\section*{Extracting the forward transit time of a lateral pnp from its cutoff frequency}

The forward transit time $\tau_F$ of a bipolar transistor follows from cutoff frequencies $f_T$ taken at several collector currents $I_C$. Below high injection, and for large current gain,
\begin{equation}
\frac{1}{2\pi f_T}=\tau_F+(R_E+R_C)C_{jc}+\frac{V_T}{I_C}\,(C_{je}+C_{jc}),
\label{eq:main}
\end{equation}
where $R_E$ and $R_C$ are the emitter and collector series resistances, $C_{je}$ and $C_{jc}$ are the depletion capacitances of the emitter and collector junctions, and $V_T=k_BT/q$ is the thermal voltage. Plotted against $1/I_C$, the left side is a straight line. Its slope gives the sum of the two capacitances, and its intercept gives $\tau_F$ once the resistive term is subtracted.

\subsection*{1. Premises and sign conventions}

For the pnp, $I_C$ is the magnitude of the collector current and $V_{EB}$ is the internal emitter-base voltage, positive in forward bias. Small-signal currents $i_b$ and $i_c$ are counted into the base and collector terminals. Signals vary as $e^{j\omega t}$, and $s=j\omega$. The premises are as follows.

\begin{enumerate}
\item The transistor is in forward active operation and low injection: the hole density injected into the n-type base is small compared with the base doping. The collector current obeys $I_C=I_S\exp(V_{EB}/V_T)$.
\item The minority charge stored in forward operation is $Q_F=\tau_F I_C$, with $\tau_F$ independent of current. It follows the internal voltage quasi-statically.
\item $C_{je}$, $C_{jc}$, $R_E$ and $R_C$ are constant over the currents of the plot. The temperature is the same for all points.
\item The output conductance of the internal transistor is zero. The whole of $C_{jc}$ lies between the internal base and the internal collector.
\item The collector and emitter terminals are at ac ground, and a signal current is forced into the base terminal.
\item The base region is insulated from the substrate, and its capacitance to the substrate is zero. Section 6 removes the second part of this premise.
\end{enumerate}

The current flowing into the collector terminal of the pnp is $-I_C$, and the base-emitter voltage is $V_{BE}=-V_{EB}$. The two minus signs cancel in the derivative, so the transconductance is positive:
\begin{equation}
g_m=\frac{d(-I_C)}{dV_{BE}}=\frac{dI_C}{dV_{EB}}=\frac{I_C}{V_T}.
\label{eq:gm}
\end{equation}
The small-signal circuit therefore has the same form as that of an npn.

The stored charge changes with the junction voltage at the rate $dQ_F/dV_{EB}=\tau_F g_m$. This diffusion capacitance is in parallel with the depletion capacitance of the emitter junction, so the total capacitance between internal base and internal emitter is
\begin{equation}
C_\pi=g_m\tau_F+C_{je}.
\label{eq:cpi}
\end{equation}

\subsection*{2. What the transit time means in a uniform base}

Take a one-dimensional, uniformly doped base of width $W$, cross-section $A$ and hole diffusion coefficient $D$, without recombination and without electron injection into the emitter. The steady hole density falls linearly from $p_0$ at the emitter edge to zero at the collector edge. Hence
\begin{equation}
I_C=\frac{qADp_0}{W},\qquad Q_F=\frac{qAp_0W}{2},\qquad \tau_F=\frac{Q_F}{I_C}=\frac{W^2}{2D}.
\label{eq:w2}
\end{equation}

The time-dependent diffusion equation confirms that the whole of $Q_F$ counts in the base current. The density increment $\tilde p(x)$ satisfies $D\tilde p''=j\omega\tilde p$ with $\tilde p(W)=0$. With $\kappa^2=j\omega/D$ its solution is
\begin{equation}
\tilde p(x)=\tilde p(0)\,\frac{\sinh[\kappa(W-x)]}{\sinh(\kappa W)}.
\end{equation}
The hole current toward the collector is proportional to $-\tilde p'(x)$. It equals $\kappa\coth(\kappa W)$ at the emitter edge and $\kappa/\sinh(\kappa W)$ at the collector edge, in the same units. The base terminal supplies the difference, so
\begin{equation}
\frac{i_b}{i_c}=\cosh(\kappa W)-1=j\omega\,\frac{W^2}{2D}+O(\omega^2).
\end{equation}
The coefficient of $j\omega$ is the $\tau_F$ of \eqref{eq:w2}. The quasi-static charge thus gives the correct term of first order in frequency, which is the term that defines $f_T$ below.

\subsection*{3. The current gain of the complete circuit}

Let $v$ be the signal voltage from internal base to internal emitter, and $u$ the signal voltage from internal base to internal collector. Let $g_\pi=g_m/\beta_0$ be the input conductance, where $\beta_0$ is the low-frequency current gain. Kirchhoff's current law at the internal base and the internal collector gives
\begin{align}
i_b&=(g_\pi+sC_\pi)\,v+sC_{jc}\,u,\label{eq:ib}\\
i_c&=g_m v-sC_{jc}\,u.\label{eq:ic}
\end{align}
A base resistance in series with the forced current $i_b$ changes the voltage at the base terminal, but it enters neither equation. It therefore has no effect on $i_c/i_b$.

The sum $i_b+i_c$ leaves through $R_E$, which raises the internal emitter to $R_E(i_b+i_c)$. The current $i_c$ enters through $R_C$, which puts the internal collector at $-R_Ci_c$. The voltage across $C_{jc}$ is then
\begin{equation}
u=v+R_E(i_b+i_c)+R_Ci_c.
\label{eq:u}
\end{equation}
Adding \eqref{eq:ib} and \eqref{eq:ic} cancels the current through $C_{jc}$ and leaves $i_b+i_c=(g_m+g_\pi+sC_\pi)v$. Insert this sum and \eqref{eq:ic} into \eqref{eq:u}, and collect the terms in $u$:
\begin{equation}
u=K(s)\,v,\qquad
K(s)=\frac{1+R_E(g_m+g_\pi+sC_\pi)+R_Cg_m}{1+sR_CC_{jc}}.
\label{eq:K}
\end{equation}
Dividing \eqref{eq:ib} by \eqref{eq:ic} gives the reciprocal of the short-circuit current gain $h_{21}=i_c/i_b$:
\begin{equation}
\frac{1}{h_{21}}=\frac{g_\pi+sC_\pi+sC_{jc}K(s)}{g_m-sC_{jc}K(s)}.
\label{eq:h21}
\end{equation}

\subsection*{4. Definition of the cutoff frequency and first-order expansion}

The right side of \eqref{eq:h21} is a ratio of polynomials in $s$ with real coefficients. At low frequency it can be expanded as
\begin{equation}
\frac{1}{h_{21}}=\frac{1}{\beta_0}+j\omega\tau_{ec}+O(\omega^2),
\qquad f_T\equiv\frac{1}{2\pi\tau_{ec}}.
\label{eq:def}
\end{equation}
This defines the total delay $\tau_{ec}$ and the cutoff frequency. If the expansion is cut off after the linear term, the gain becomes
\begin{equation}
|h_{21}|=\left[\frac{1}{\beta_0^2}+\frac{f^2}{f_T^2}\right]^{-1/2}.
\end{equation}
For $f\gg f_T/\beta_0$ this tends to $f_T/f$, a line that reaches unit gain at $f=f_T$. The cutoff frequency defined here is thus the extrapolated unity-gain frequency of the single-pole response. Even powers of $s$ are real and odd powers are imaginary, so a reading at frequency $f$ gives
\begin{equation}
f_T=\lim_{f\to0}\frac{f}{\operatorname{Im}(1/h_{21})}.
\end{equation}

To find $\tau_{ec}$, note that $K(s)$ appears in \eqref{eq:h21} multiplied by $s$. Its value at $s=0$ is therefore sufficient:
\begin{equation}
K_0=1+R_E(g_m+g_\pi)+R_Cg_m.
\end{equation}
To first order, the numerator of \eqref{eq:h21} is $g_\pi+s(C_\pi+C_{jc}K_0)$, and the reciprocal of the denominator is $(1+sC_{jc}K_0/g_m)/g_m$. The coefficient of $s$ in their product is
\begin{equation}
\tau_{ec}=\frac{C_\pi+C_{jc}K_0}{g_m}+\frac{g_\pi C_{jc}K_0}{g_m^2}.
\end{equation}
With $g_\pi=g_m/\beta_0$ this becomes
\begin{equation}
\tau_{ec}=\frac{C_\pi}{g_m}+\left(1+\frac1{\beta_0}\right)C_{jc}
\left[\frac1{g_m}+R_E\left(1+\frac1{\beta_0}\right)+R_C\right].
\label{eq:finite}
\end{equation}

\subsection*{5. The straight line}

Now take the limit of large current gain, $1/\beta_0\to0$:
\begin{equation}
\tau_{ec}=\frac{C_\pi+C_{jc}}{g_m}+(R_E+R_C)C_{jc}.
\label{eq:large}
\end{equation}
The same limit removes a possible error of the quasi-static picture. Suppose the internal current source lags the voltage by a small delay $\delta$, so that $g_m$ is replaced by $g_m(1-s\delta)$. In $1/h_{21}$ the delay then multiplies terms of the numerator. The numerator starts at order $s$ when $g_\pi=0$, so $\delta$ first appears at order $s^2$, and $\tau_{ec}$ is unchanged.

Insert $C_\pi=g_m\tau_F+C_{je}$ from \eqref{eq:cpi}. The diffusion capacitance is proportional to $g_m$, so its contribution $g_m\tau_F/g_m=\tau_F$ does not depend on current. The depletion capacitances are constant, so their contribution is proportional to $1/g_m=V_T/I_C$. The result is \eqref{eq:main}.

Write $x=1/I_C$ and $y=1/(2\pi f_T)$. Equation \eqref{eq:main} is then $y=b+mx$, with
\begin{equation}
m=V_T(C_{je}+C_{jc}),\qquad b=\tau_F+(R_E+R_C)C_{jc}.
\label{eq:mb}
\end{equation}
The plot yields two numbers. Solving \eqref{eq:mb} for the two unknowns $C_{je}$ and $\tau_F$ requires $C_{jc}$ and $R_E+R_C$ as separate inputs:
\begin{equation}
C_{je}=\frac{m}{V_T}-C_{jc},\qquad
\tau_F=b-(R_E+R_C)C_{jc}.
\label{eq:extract}
\end{equation}

The intercept belongs to the extrapolated line and not to an operating point. By \eqref{eq:w2}, $p_0$ grows in proportion to $I_C$, so the limit $1/I_C\to0$ would violate the low-injection premise. The points used for the line must come from currents that satisfy it.

\subsection*{6. A base region with capacitance to the substrate}

Let a capacitance $C_{bs}$ connect the internal base to a substrate at ac ground, with no hole current collected by the substrate. The internal base voltage is $v$ plus the voltage of the internal emitter. At zero frequency this is $v[1+R_E(g_m+g_\pi)]$. The additional base current is $sC_{bs}$ times this voltage, and division by $i_c=g_mv$ gives the additional delay
\begin{equation}
\Delta\tau_{ec}=C_{bs}\left[\frac{1}{g_m}+R_E\left(1+\frac{1}{\beta_0}\right)\right]
\;\longrightarrow\; C_{bs}\left(\frac{V_T}{I_C}+R_E\right)
\end{equation}
for large $\beta_0$. The slope becomes $V_T(C_{je}+C_{jc}+C_{bs})$, and the intercept grows by $R_EC_{bs}$. If $C_{bs}$ is present but left out of the analysis, \eqref{eq:extract} assigns it to $C_{je}$ and overestimates $\tau_F$ by $R_EC_{bs}$.

\subsection*{7. Fitting the line}

For $n$ readings $(x_i,y_i)$ with means $\bar x$ and $\bar y$, least squares minimises $\sum_i(y_i-b-mx_i)^2$. Setting the derivative with respect to $b$ to zero gives $b=\bar y-m\bar x$. With this $b$ inserted, setting the derivative with respect to $m$ to zero gives
\begin{equation}
m=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2},\qquad b=\bar y-m\bar x.
\label{eq:ls}
\end{equation}
All points carry equal weight in the delay $y$.

\subsection*{8. Numerical illustration: a lateral silicon pnp}

Consider a model lateral silicon pnp whose n-type base region is insulated from the substrate, with $C_{bs}=0$ and large current gain. The temperature is 300 K, so $V_T=$ 25.9 mV. The given data are $R_E=$ 50 $\Omega$, $R_C=$ 500 $\Omega$ and $C_{jc}=$ 1.5 pF. The first two columns of the table are made-up readings. The third column is computed from the second, and the fourth is the fitted line.

\begin{center}
\begin{tabular}{cccc}
\hline
$I_C$ ($\mu$A) & $f_T$ (MHz) & $1/(2\pi f_T)$ (ns) & $b+m/I_C$ (ns)\\
\hline
2 & 2.01 & 79.2 & 79.3\\
3 & 2.38 & 66.9 & 66.6\\
5 & 2.83 & 56.2 & 56.4\\
10 & 3.27 & 48.7 & 48.7\\
\hline
\end{tabular}
\end{center}

Equation \eqref{eq:ls} gives the slope $m=$ 76.6 ns\,$\mu$A and the intercept $b=$ 41.1 ns. The line agrees with each of the four delays to within one percent.

The slope divided by $V_T$ is $C_{je}+C_{jc}=$ 2.96 pF. Subtracting the given $C_{jc}$ leaves $C_{je}=$ 1.46 pF. Between the lowest and the highest current the internal junction voltage changes by $V_T\ln(I_{C,\max}/I_{C,\min})=$ 41.6 mV. This is the interval over which the model holds $C_{je}$ constant.

The resistive part of the intercept is $(R_E+R_C)C_{jc}=$ 0.825 ns. The transit time is therefore
\begin{equation}
\tau_F=b-(R_E+R_C)C_{jc},
\end{equation}
which evaluates to 40.2 ns. Had the delay at the highest current been taken as the transit time without extrapolation, the result would have been 48.7 ns, too large by 21.0 percent.

The delay $1/(2\pi f_T)$ is plotted against $1/I_C$ for the four readings at 300 K, together with the fitted line extended to $1/I_C=0$. The horizontal line marks $\tau_F$ for $R_E=$ 50 $\Omega$, $R_C=$ 500 $\Omega$ and $C_{jc}=$ 1.5 pF. The intercept lies only slightly above it, whereas even the reading at the highest current lies well above it.

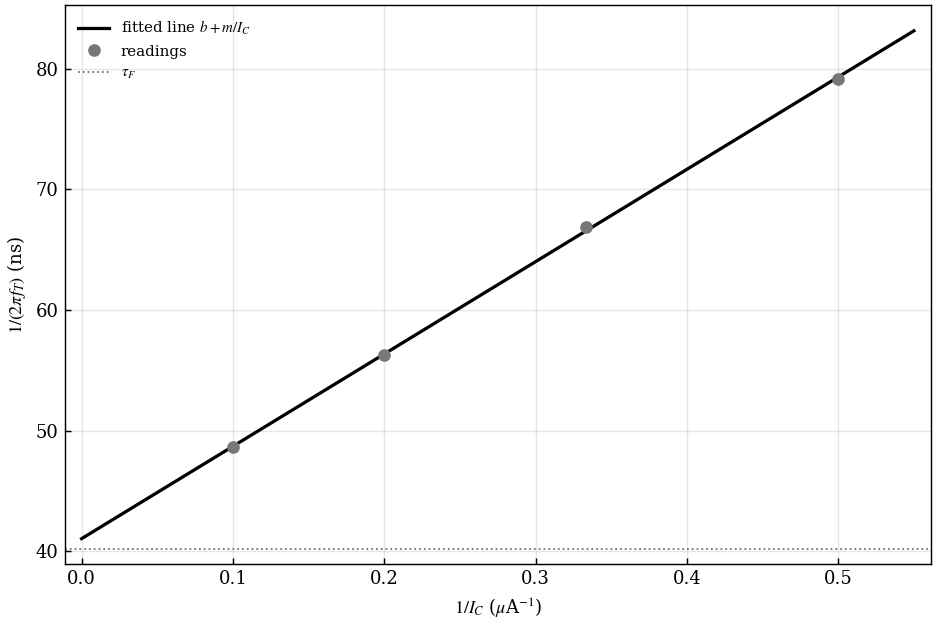

The uniform-base model turns this time into a length. With an assumed hole diffusion coefficient $D=$ 10 cm$^2$/s, \eqref{eq:w2} gives the base width $W=\sqrt{2D\tau_F}=$ 8.97 $\mu$m.

The low-injection premise can be checked in the same model. For an assumed cross-section $A=$ 600 $\mu$m$^2$, the injected hole density at the highest current is $p_0=I_CW/(qAD)=$ 9.33 × 10¹⁴ cm$^{-3}$. The assumed base doping is 2 × 10¹⁶ cm$^{-3}$. The injected density is less than a tenth of the doping at the highest current and, being proportional to $I_C$, at the other three currents as well.